\section*{How high is the plateau? Normalising the roughness spectrum of a fin sidewall}

\subsection*{Problem}

An etched silicon fin runs along $x$. One sidewall edge is displaced from its mean position by $\delta(x)$, a stationary random function with zero mean and finite variance $\sigma^2$. Its autocovariance and two-sided power spectrum are defined by
\begin{equation}
C(s)=\langle \delta(x)\,\delta(x+s)\rangle ,\qquad
P(f)=\int_{-\infty}^{\infty} C(s)\,e^{-2\pi i f s}\,ds ,
\end{equation}
where $f$ is the spatial frequency in cycles per unit length and takes both signs. The spectrum has the self-affine model form
\begin{equation}
P(f)=\frac{P_0}{\left[1+(2\pi f\xi)^2\right]^{H+1/2}},\qquad 0<H<1,
\end{equation}
with correlation length $\xi$ and roughness exponent $H$.

The model sidewall has these assumed parameters:
\begin{itemize}
\item rms edge displacement $\sigma=1.2$ nm,
\item correlation length $\xi=25$ nm,
\item roughness exponent $H=0.8$.
\end{itemize}

\begin{enumerate}
\item[(a)] Find the plateau $P_0$.
\item[(b)] Suppose the plateau is set to $2\sigma^2\xi$ while the exponent stays at $H=0.8$. Which rms displacement does that spectrum describe?
\item[(c)] Find the rms displacement carried by wavelengths shorter than $\lambda_c=40$ nm, and the rms displacement carried by the longer ones.
\end{enumerate}

\subsection*{Solution to (a)}

\textbf{Step 1: from spectrum to variance.} The inverse transform is $C(s)=\int P(f)\,e^{2\pi i f s}\,df$.

\emph{Stop and predict: which value of $s$ turns this into an equation for $\sigma^2$?}

Setting $s=0$ gives $C(0)=\langle\delta^2\rangle=\sigma^2$, so the variance is the area under the two-sided spectrum:
\begin{equation}
\sigma^2=\int_{-\infty}^{\infty}P(f)\,df .
\end{equation}
The area has the unit nm$^2$ and $f$ has the unit nm$^{-1}$, so $P_0$ must come out in nm$^3$.

\textbf{Step 2: remove the units from the integral.} Put $u=2\pi f\xi$, so that $df=du/(2\pi\xi)$. With $a=H+1/2$,
\begin{equation}
\sigma^2=\frac{P_0}{2\pi\xi}\,I(a),\qquad
I(a)=\int_{-\infty}^{\infty}\frac{du}{(1+u^2)^{a}} .
\end{equation}
For large $|u|$ the integrand falls as $|u|^{-2H-1}$, so the integral converges for $H>0$.

\textbf{Step 3: turn the power into an exponential.} For $b>0$ the definition of the gamma function gives
\begin{equation}
b^{-a}=\frac{1}{\Gamma(a)}\int_0^\infty t^{a-1}e^{-bt}\,dt .
\end{equation}

\emph{Stop and predict: after inserting $b=1+u^2$, which integral should be done first?}

The integrand is positive, so the order of integration may be exchanged. The integral over $u$ is then a Gaussian, $\int e^{-tu^2}du=\sqrt{\pi/t}$, and
\begin{equation}
I(a)=\frac{\sqrt{\pi}}{\Gamma(a)}\int_0^\infty t^{a-3/2}e^{-t}\,dt
=\sqrt{\pi}\,\frac{\Gamma(a-1/2)}{\Gamma(a)}
=\sqrt{\pi}\,\frac{\Gamma(H)}{\Gamma(H+1/2)} .
\end{equation}

\textbf{Step 4: assemble and invert.} Substitution into the variance gives
\begin{equation}
\sigma^2=\frac{P_0\,\Gamma(H)}{2\sqrt{\pi}\,\xi\,\Gamma(H+1/2)},
\qquad
P_0=2\sqrt{\pi}\,\sigma^2\xi\,\frac{\Gamma(H+1/2)}{\Gamma(H)} .
\end{equation}
At $H=1/2$ the values $\Gamma(1)=1$ and $\Gamma(1/2)=\sqrt{\pi}$ reduce this to $P_0=2\sigma^2\xi$.

\emph{Stop and predict: for the same $\sigma$ and $\xi$, does raising $H$ above $1/2$ raise or lower the plateau?}

At every $u\neq 0$ the factor $(1+u^2)^{-(H+1/2)}$ decreases as $H$ grows. The area $I$ therefore shrinks, and $P_0$ must rise to keep $\sigma^2$ fixed.

The plateau $P_0$ is plotted against the roughness exponent $H$, with $\sigma=1.2$ nm and $\xi=25$ nm held fixed. It rises steadily with $H$ and crosses the horizontal line $2\sigma^2\xi$ at $H=1/2$, so that value is too high for smaller exponents and too low for larger ones.

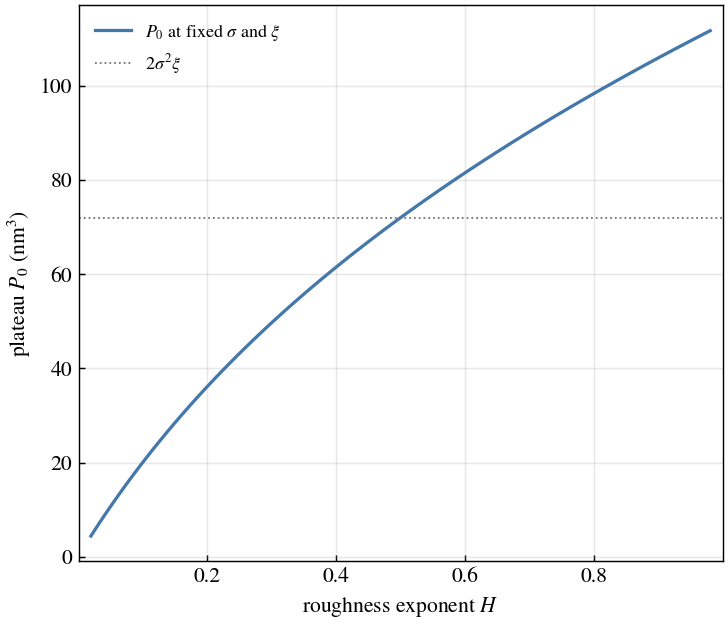

\textbf{Step 5: insert the data.} With $\Gamma(0.8)=1.164$ and $\Gamma(1.3)=0.8975$,
\begin{equation}
P_0=2\sqrt{\pi}\,(1.2\ \mathrm{nm})^2(25\ \mathrm{nm})\,
\frac{0.8975}{1.164}
=98.4\ \mathrm{nm^3}.
\end{equation}
A one-sided spectrum, defined for $f>0$ alone and with the same total area, has twice this plateau, $197$ nm$^3$.

\subsection*{Solution to (b)}

The substituted plateau is
\begin{equation}
2\sigma^2\xi=2\,(1.2\ \mathrm{nm})^2(25\ \mathrm{nm})=72\ \mathrm{nm^3},
\end{equation}
which is below the value found in (a).

\emph{Stop and predict: is the rms displacement that it describes above or below $1.2$ nm?}

The variance is proportional to the plateau at fixed $H$ and $\xi$, so the rms displacement is too small. Replacing $P_0$ by $2\sigma^2\xi$ in the variance formula gives
\begin{equation}
\sigma_w=\sigma\left[\frac{\Gamma(H)}{\sqrt{\pi}\,\Gamma(H+1/2)}\right]^{1/2}
=(1.2\ \mathrm{nm})\times 0.856
=1.03\ \mathrm{nm}.
\end{equation}

\subsection*{Solution to (c)}

\textbf{Step 1: set the limits.} Wavelengths below $\lambda_c$ correspond to $|f|>1/\lambda_c$. Both signs of $f$ contribute equally, so the same substitution $u=2\pi f\xi$ gives
\begin{equation}
\sigma_{\mathrm{short}}^2=2\int_{1/\lambda_c}^{\infty}P(f)\,df
=\frac{P_0}{\pi\xi}\,J,\qquad
J=\int_{u_c}^{\infty}\frac{du}{(1+u^2)^{H+1/2}},
\end{equation}
with the dimensionless limit
\begin{equation}
u_c=\frac{2\pi\xi}{\lambda_c}=\frac{2\pi\,(25\ \mathrm{nm})}{40\ \mathrm{nm}}=3.93.
\end{equation}

\textbf{Step 2: bracket the integral by hand.} Write $(1+u^2)^{-a}=u^{-2a}(1+u^{-2})^{-a}$. The function $(1+y)^{-a}$ is convex for $y\ge 0$, so it lies on or above its tangent $1-ay$ at $y=0$. It also does not exceed 1.

\emph{Stop and predict: what bounds on $J$ follow when both inequalities are integrated from $u_c$ to infinity?}

With $a=H+1/2$ and $y=u^{-2}$, the power-law integrals give
\begin{equation}
u_c^{-2H}\left[\frac{1}{2H}-\frac{H+1/2}{(2H+2)\,u_c^{2}}\right]
< J < \frac{u_c^{-2H}}{2H}.
\end{equation}
For the present data the bounds are $0.06742$ and $0.07005$. Numerical quadrature gives $J=0.06754$, which lies between them.

\textbf{Step 3: restore the units.} The short-wavelength variance is
\begin{equation}
\sigma_{\mathrm{short}}^2=\frac{98.4\ \mathrm{nm^3}}{\pi\,(25\ \mathrm{nm})}\times 0.06754
=0.0846\ \mathrm{nm^2},
\end{equation}
so $\sigma_{\mathrm{short}}=0.291$ nm.

\emph{Stop and predict: can the long-wavelength rms be found by subtracting this from $1.2$ nm?}

The total area is the sum of the areas in the two bands, so variances are subtracted, not rms values:
\begin{equation}
\sigma_{\mathrm{long}}=\sqrt{\sigma^2-\sigma_{\mathrm{short}}^2}
=\sqrt{(1.2\ \mathrm{nm})^2-0.0846\ \mathrm{nm^2}}
=1.16\ \mathrm{nm}.
\end{equation}
The short wavelengths carry a fraction $0.0587$ of the variance.

\subsection*{Answers for the model sidewall}

\begin{itemize}
\item[(a)] $P_0=98.4$ nm$^3$ in the two-sided convention.
\item[(b)] The plateau $2\sigma^2\xi$ describes an rms displacement of $1.03$ nm instead of $1.2$ nm.
\item[(c)] Wavelengths below $40$ nm carry $0.291$ nm rms, and the longer ones carry $1.16$ nm rms.
\end{itemize}